Precursor survival across a hot reacting boundary layer: 1,1-dimethylhydrazine above a nitride susceptor

PROBLEM

A dilute stream of 1,1-dimethylhydrazine feeds a nitride susceptor through a stagnant gas layer. The coordinate y runs from the susceptor surface (y = 0) to the outer edge of the layer (y = d). The precursor decomposes in the hot gas on its way to the surface.

Given conditions:
• surface temperature Ts = 1000 K
• temperature at the outer edge Td = 600 K
• layer thickness d = 5 mm
• precursor concentration at the outer edge C₀ = 0.01 mol m⁻³

Assumed parameters of the model:
• Arrhenius prefactor A = 10¹³ s⁻¹
• activation energy E = 200 kJ mol⁻¹
• diffusion coefficient D = 5 cm² s⁻¹

Premises: The state is steady. Transport is by diffusion along y, with uniform D and uniform total molar density. Decomposition is irreversible and first order, with rate constant k = A exp(−E/RT), where R is the molar gas constant. The temperature falls linearly, T(y) = Ts − ΔT y/d, with ΔT = Ts − Td. The surface takes up no precursor.

Find:
(a) the intact fraction S = C(0)/C₀ at the surface, with the Arrhenius exponent linearised about Ts;
(b) the precursor flux that the layer consumes, in the same approximation;
(c) a lower and an upper bound on S for the full Arrhenius rate;
(d) the layer thickness at which the S of part (a) becomes 0.5, with both temperatures held fixed.

SOLUTION

1. Results

Let ks = A exp(−E/RTs) be the rate constant at the surface temperature, and define

L = R Ts² d/(E ΔT),  z = 2L (ks/D)^(1/2),  w = z exp(−d/(2L)).

With the modified Bessel functions I₀, I₁, K₀, K₁ and the abbreviation

B = K₁(z) I₀(w) + I₁(z) K₀(w),

the intact fraction and the consumed flux are

S = 1/(z B),

J = (D C₀ w/(2L)) [I₁(z) K₁(w) − K₁(z) I₁(w)]/B.

J is counted positive towards the surface and is taken at y = d.

Answers for the model:
(a) S = 0.357
(b) J = 7.29 × 10⁻⁴ mol m⁻² s⁻¹
(c) 0.357 < S(full Arrhenius) < 0.481
(d) d* = 3.79 mm

2. Proof of the formula for S

Rate constant. The derivative of 1/T with respect to y at the surface is ΔT/(d Ts²). To first order in y,

1/T ≈ 1/Ts + ΔT y/(d Ts²).

Inserting this in the Arrhenius law gives k(y) = ks exp(−y/L), with the L defined above. L is the distance over which the linearised rate constant falls by a factor e.

Balance. In the steady state, diffusion replaces what decomposes:

D C″ = k(y) C, hence C″ = (ks/D) exp(−y/L) C.

The boundary conditions are C′(0) = 0, because the surface takes up nothing, and C(d) = C₀.

Change of variable. Put s = z exp(−y/(2L)). Then ds/dy = −s/(2L), so that

C″ = (1/(4L²)) s d/ds (s dC/ds).

The right-hand side of the balance is (ks/D) exp(−y/L) C = s² C/(4L²), because z² = 4L² ks/D. The factor 1/(4L²) cancels:

s d/ds (s dC/ds) = s² C.

This is the modified Bessel equation of order zero, with the general solution C = a I₀(s) + b K₀(s).

Surface condition. The surface lies at s = z. Since I₀′ = I₁ and K₀′ = −K₁, zero slope there requires a I₁(z) = b K₁(z). Hence a and b are in the ratio K₁(z) : I₁(z).

Outer condition. The outer edge lies at s = w. Setting C = C₀ there fixes the remaining factor:

C(y)/C₀ = [K₁(z) I₀(s) + I₁(z) K₀(s)]/B.

Surface value. At s = z the numerator is K₁(z) I₀(z) + I₁(z) K₀(z). By the Wronskian of the modified Bessel functions it equals 1/z. Therefore S = 1/(z B). ∎

3. Proof of the formula for J

By Fick's law the flux towards the surface is D C′. Differentiating the profile with ds/dy = −s/(2L) gives

C′(y) = (C₀ s/(2L)) [I₁(z) K₁(s) − K₁(z) I₁(s)]/B.

At y = d, where s = w, multiplication by D gives the stated J. Integrating D C″ = k C from 0 to d, with C′(0) = 0, shows that J equals the integral of k C over the layer. The entering flux is thus the amount decomposed per unit area and time. ∎

4. Numbers for (a) and (b)

The temperature difference is ΔT = 400 K, and R = 8.314 J mol⁻¹ K⁻¹.

Decay length:
L = R × (1000 K)² × 5 mm/(200 kJ mol⁻¹ × 400 K) = 0.520 mm.

Surface rate constant:
ks = 10¹³ s⁻¹ × exp[−200 kJ mol⁻¹/(R × 1000 K)] = 357 s⁻¹.

Bessel arguments:
(ks/D)^(1/2) = 0.846 mm⁻¹,
z = 2 × 0.520 mm × 0.846 mm⁻¹ = 0.879,
d/(2L) = 4.81,
w = 0.879 × exp(−4.81) = 0.00715.

Bessel functions:
K₁(z) = 0.7444, I₀(w) = 1.000,
I₁(z) = 0.4832, K₀(w) = 5.056.

These give B = 3.188 and S = 1/(z B) = 0.357.

For the flux, the prefactor is D C₀ w/(2L) = 3.44 × 10⁻⁵ mol m⁻² s⁻¹. The dimensionless quotient [I₁(z) K₁(w) − K₁(z) I₁(w)]/B is 21.2. Their product is J = 7.29 × 10⁻⁴ mol m⁻² s⁻¹.

5. Bounds for the full Arrhenius rate

Comparison lemma. Let q₁ and q₂ be continuous and positive on the layer, with q₁ < q₂ for 0 < y < d. Let Cᵢ″ = qᵢ Cᵢ, Cᵢ′(0) = 0 and Cᵢ(d) = C₀ > 0 for i = 1, 2. Then C₁(0) > C₂(0).

Proof. If Cᵢ(0) were zero, Cᵢ would vanish throughout. If it were negative, Cᵢ would be concave and stay negative. Both contradict Cᵢ(d) > 0. So Cᵢ(0) > 0, and Cᵢ is convex, non-decreasing and positive. Now

(C₁′ C₂ − C₁ C₂′)′ = (q₁ − q₂) C₁ C₂ < 0 for 0 < y < d.

The bracket on the left vanishes at y = 0, so it is negative for y > 0. Division by C₁ C₂ gives C₁′/C₁ < C₂′/C₂. Integration from 0 to d gives ln[C₀/C₁(0)] < ln[C₀/C₂(0)], which is the claim. ∎

Lower bound on S. For the linear temperature profile,

1/T − [1/Ts + (Ts − T)/Ts²] = (Ts − T)²/(T Ts²).

This is positive for y > 0. The full rate constant therefore lies below ks exp(−y/L), and by the lemma the full survival lies above the value of part (a).

Upper bound on S. Replace the tangent to 1/T by the chord between the two edges of the layer:

[1/Ts + (Ts − T)/(Ts Td)] − 1/T = (Ts − T)(T − Td)/(Ts Td T).

This is positive inside the layer. The full rate constant therefore lies above ks exp(−y/Lc), with

Lc = R Ts Td d/(E ΔT) = L Td/Ts = 0.312 mm.

The chord rate has the same exponential form, so the formula for S applies with Lc in place of L:

zc = 2Lc (ks/D)^(1/2) = 0.527,
wc = zc exp(−d/(2Lc)) = 1.74 × 10⁻⁴,
Sc = 0.481.

By the lemma the full survival lies below Sc. Together, 0.357 < S(full Arrhenius) < 0.481. Since the upper bound is less than 0.5, more than half of the precursor concentration is lost between the outer edge and the surface under the full rate law of the model too.

6. Thickness for a required survival

With both temperatures fixed, the ratio

β = d/L = E ΔT/(R Ts²) = 9.62

does not depend on d. In the coordinate x = y/d the balance reads

d²C/dx² = (ks d²/D) exp(−βx) C.

A larger d raises the coefficient everywhere, so by the lemma S falls strictly as d grows. Integrating the balance twice gives

1 − S = (ks d²/D) ∫₀¹ (1 − x) exp(−βx) (C/C₀) dx ≤ ks d²/(2D),

because C ≤ C₀. Hence S tends to 1 as d tends to 0. At d = 5 mm the survival is below 0.5, so exactly one smaller thickness gives S = 0.5.

Both L and z are proportional to d, while w/z = exp(−β/2) is fixed. Writing ζ for the value of z at the required thickness and r = exp(−β/2), the condition is

ζ [K₁(ζ) I₀(rζ) + I₁(ζ) K₀(rζ)] = 1/0.5.

Its numerical root is ζ = 0.666. Therefore

d* = d ζ/z = 5 mm × 0.666/0.879 = 3.79 mm.

The intact fraction falls steadily as the layer thickens, and the curve for the linearised exponent reaches 0.5 at d* = 3.79 mm, where the chord curve is still higher. The two curves are S and Sc as functions of d, with Ts = 1000 K, Td = 600 K, A = 10¹³ s⁻¹, E = 200 kJ mol⁻¹ and D = 5 cm² s⁻¹ held fixed. By the comparison lemma, the survival for the full Arrhenius rate lies between them at every thickness.

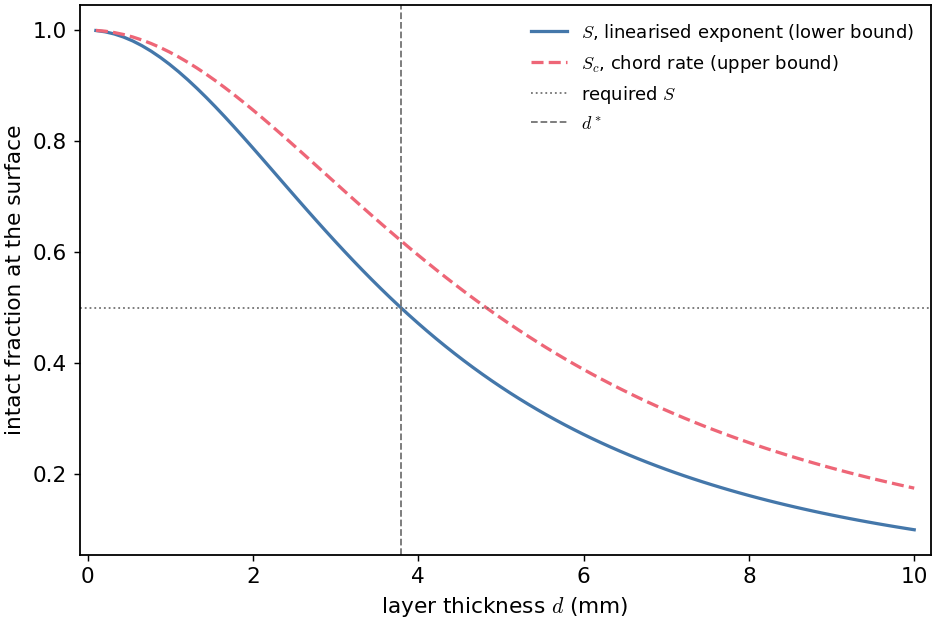

